Pyrometer error from heater light scattered around an opaque GaAs wafer

PROBLEM

A GaAs wafer faces a pyrometer on its front side and a radiant heater on its back side. The wafer is opaque at the pyrometer wavelength, so no heater light passes through it. Some heater light gets around the wafer edge, scatters inside the chamber and enters the pyrometer together with the wafer's own thermal radiation.

Data:
• pyrometer wavelength λ = 940 nm, in a band narrow enough to be treated as a single wavelength
• true wafer temperature T = 850 K
• heater temperature T_h = 1150 K
• wafer emissivity at λ, an assumed model value: e = 0.7
• leak fraction, an assumed model value: t = 0.001

The leak fraction t is the stray radiance that reaches the detector, divided by the radiance of the heater. The heater is taken as a blackbody at T_h. Both e and t are taken as independent of temperature. The pyrometer is calibrated on a blackbody through the same window, and its emissivity dial is set to the correct wafer value e. No other stray light is present. Since e and t are assumed, the temperatures found below belong to this model.

Questions:
(a) What temperature T_app does the pyrometer display?
(b) In another run the display shows 850 K, with the heater again at 1150 K. How hot is the wafer?
(c) How small must t be for the display in (a) to be at most 2 K too high?
(d) Someone turns the emissivity dial until the display in (a) shows the true 850 K. What is the new setting, and what error appears if the heater is later at 1050 K or 1250 K while the wafer is still at 850 K?

SOLUTION

Step 1. Radiance in the Wien limit

The spectral radiance of a blackbody follows Planck's law:

L(T) = (2hc²/λ⁵) / [exp(c₂/(λT)) − 1], with c₂ = hc/k_B = 0.014388 m K.

In the Wien limit, exp(c₂/(λT)) is much larger than 1 and the −1 is dropped:

L(T) = (2hc²/λ⁵) exp(−c₂/(λT)).

The wavelength enters the exponent through one quantity with the unit of temperature:

c₂/λ = (0.014388 m K) / (940 nm) = 15306 K.

The exponents are therefore c₂/(λT) = 18.0 for the wafer and c₂/(λT_h) = 13.3 for the heater. Dropping the −1 changes a radiance by the relative amount exp(−c₂/(λT)). For the heater at 1150 K this is 1.7 × 10⁻⁶. Step 3 turns this into an error in kelvin.

Step 2. Signal balance

The detector receives two contributions, which add because thermal light from two separate sources is incoherent:

received radiance = e L(T) + t L(T_h).

The pyrometer attributes all of it to a wafer of emissivity e at the temperature T_app:

e L(T_app) = e L(T) + t L(T_h).

Divide by e and by the common prefactor 2hc²/λ⁵:

exp(−c₂/(λT_app)) = exp(−c₂/(λT)) + (t/e) exp(−c₂/(λT_h)).

Take the wafer term out of the right-hand side:

exp(−c₂/(λT_app)) = exp(−c₂/(λT)) (1 + q),

q = (t/e) exp[(c₂/λ)(1/T − 1/T_h)].

The number q is the ratio of stray light to wafer light at the detector. Taking the logarithm and multiplying by −λ/c₂ gives the result:

1/T_app = 1/T − (λ/c₂) ln{1 + (t/e) exp[(c₂/λ)(1/T − 1/T_h)]}.

Since q is positive, the logarithm is positive and T_app lies above T. With t = 0 the logarithm vanishes and the display is correct. If the heater is grey with emissivity e_h, its radiance is e_h L(T_h), and t is replaced by t e_h throughout.

Step 3. Part (a): the displayed temperature

The difference of the inverse temperatures is

1/T − 1/T_h = 3.07 × 10⁻⁴ K⁻¹.

Multiplied by c₂/λ = 15306 K, it gives the pure number 4.70. At equal emissivity the heater is thus brighter than the wafer by the factor exp(4.70) = 110. The ratio of stray light to wafer light is

q = (0.001/0.7) × 110 = 0.157.

The shift of the inverse temperature is

(λ/c₂) ln(1 + q) = 0.146 / (15306 K) = 9.51 × 10⁻⁶ K⁻¹.

Subtracting this from 1/T = 0.0011765 K⁻¹ and inverting gives

T_app = 856.9 K.

The display is 6.9 K too high.

A short estimate follows from expanding T_app to first order in q:

T_app − T ≈ (λT²/c₂) q = (850 K)² × 0.157 / (15306 K) = 7.4 K.

This is somewhat larger than the full value. The estimate also shows how the error arises: the factor λT²/c₂ = 47.2 K converts a small relative excess of light into kelvin.

The Wien limit can be checked with the full Planck law. Write N(T) = 1/[exp(c₂/(λT)) − 1]. The signal balance becomes

N(T_app) = N(T) + (t/e) N(T_h),

and its solution is

T_app = (c₂/λ) / ln[1 + 1/N(T_app)].

For the data of part (a), this differs from the Wien result by 1.1 × 10⁻⁵ K.

Step 4. Part (b): from the display back to the wafer

Now T_app is known and T is wanted. Solve the signal balance for the wafer term:

exp(−c₂/(λT)) = exp(−c₂/(λT_app)) (1 − p),

p = (t/e) exp[(c₂/λ)(1/T_app − 1/T_h)].

Here p is the share of stray light in the total signal. A solution requires p < 1, because some of the signal must come from the wafer. The logarithm gives

1/T = 1/T_app − (λ/c₂) ln(1 − p).

The logarithm is negative, so 1/T is larger than 1/T_app and the wafer is colder than the display says.

With T_app = 850 K and T_h = 1150 K:

p = 0.157,
ln(1 − p) = −0.170,
1/T = 0.0011765 K⁻¹ + 1.11 × 10⁻⁵ K⁻¹ = 0.0011876 K⁻¹,
T = 842.0 K.

The wafer is 8.0 K colder than displayed. This is more than the error in part (a), although the number 850 K appears in both. In part (a) it is the true temperature, and stray light makes up the share q/(1 + q) = 0.135 of the signal. In part (b) it is the displayed temperature. The wafer itself is colder and emits less, and the same stray radiance makes up the larger share p = 0.157.

For a growth run this means that if you hold the display at 850 K with the heater at 1150 K, you grow at 842.0 K.

Step 5. Part (c): the permitted leak

Let δ = 2 K be the largest permitted error. At the limit, T_app = T + δ, and the signal balance reads

e L(T + δ) = e L(T) + t_max L(T_h).

Solve for t_max and insert the Wien radiances:

t_max = e exp[−(c₂/λ)(1/T − 1/T_h)] {exp[(c₂/λ)(1/T − 1/(T + δ))] − 1}.

The term in braces is the relative increase of wafer light when the wafer warms by δ. Its value is 0.0432. Dividing by the brightness factor 110 from part (a) and multiplying by e = 0.7 gives

t_max = 2.76 × 10⁻⁴.

The assumed leak t = 0.001 exceeds this limit by a factor of 3.63. Baffles around the wafer edge would have to reduce the stray light by at least this factor.

Step 6. Part (d): hiding the error with the emissivity dial

Let the dial stand at e_s, which may differ from the true emissivity e. The display T_s then satisfies

e_s L(T_s) = e L(T) + t L(T_h) = e (1 + q) L(T).

The display is correct, T_s = T, if

e_s = e (1 + q) = 0.7 × (1 + 0.157) = 0.810.

This setting contains the value of q at T_h = 1150 K, which is called q₀ from here on. At another heater temperature q changes and the setting does not. Inserting e_s = e (1 + q₀) gives

1/T_s = 1/T − (λ/c₂) ln[(1 + q)/(1 + q₀)].

The display is too high if q > q₀ and too low if q < q₀. At fixed T, q grows with T_h, so a hotter heater gives a high reading and a cooler one a low reading.

Errors of the display for a wafer at 850 K:

Heater at 1050 K
• q = 0.0441
• dial at the true e: 2.0 K
• dial at e_s: -4.8 K

Heater at 1150 K
• q = 0.157
• dial at the true e: 6.9 K
• dial at e_s: 0 K

Heater at 1250 K
• q = 0.454
• dial at the true e: 18.1 K
• dial at e_s: 11.0 K

For a wafer at 850 K, the dial setting e_s therefore removes the error only with the heater at 1150 K. It does not remove the stray light, and the error returns with either sign when the heater temperature changes.

The dial at the true e is compared with the dial at e_s in the plot of display error against heater temperature, for a wafer held at 850 K with e = 0.7 and t = 0.001. Both errors rise with the heater temperature. With the dial at the true e the display is always too high, whereas with the dial fixed at e_s = 0.810 the error passes through zero at 1150 K and changes sign there.

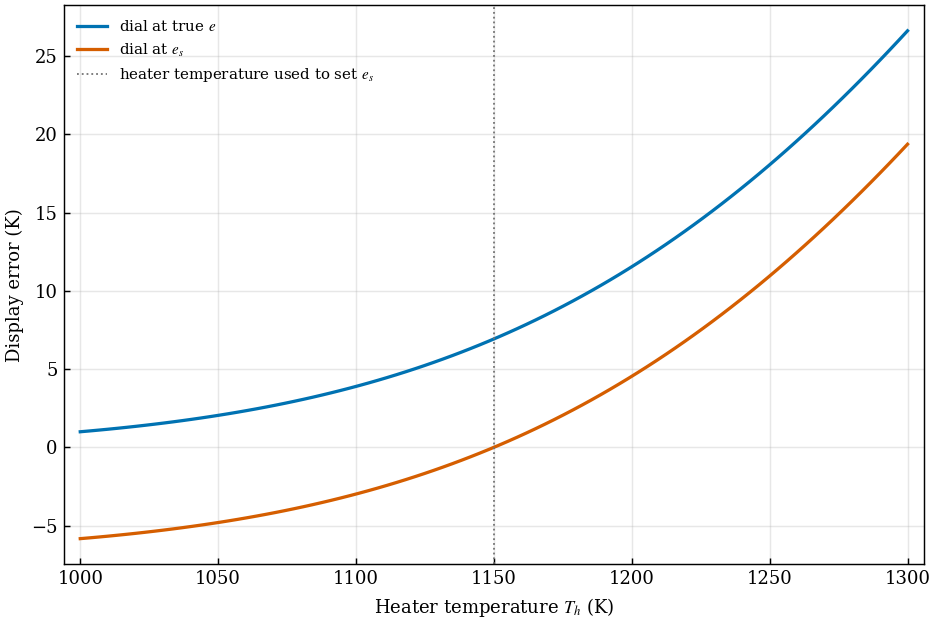

ANSWERS

(a) The display shows 856.9 K, which is 6.9 K too high.
(b) The wafer is at 842.0 K.
(c) The leak fraction must not exceed 2.76 × 10⁻⁴.
(d) The dial goes to 0.810. The display is then wrong by -4.8 K with the heater at 1050 K and by 11.0 K with the heater at 1250 K.

These answers rest on an opaque wafer, a single wavelength in the Wien limit, a blackbody heater, and values of e and t that do not change with temperature.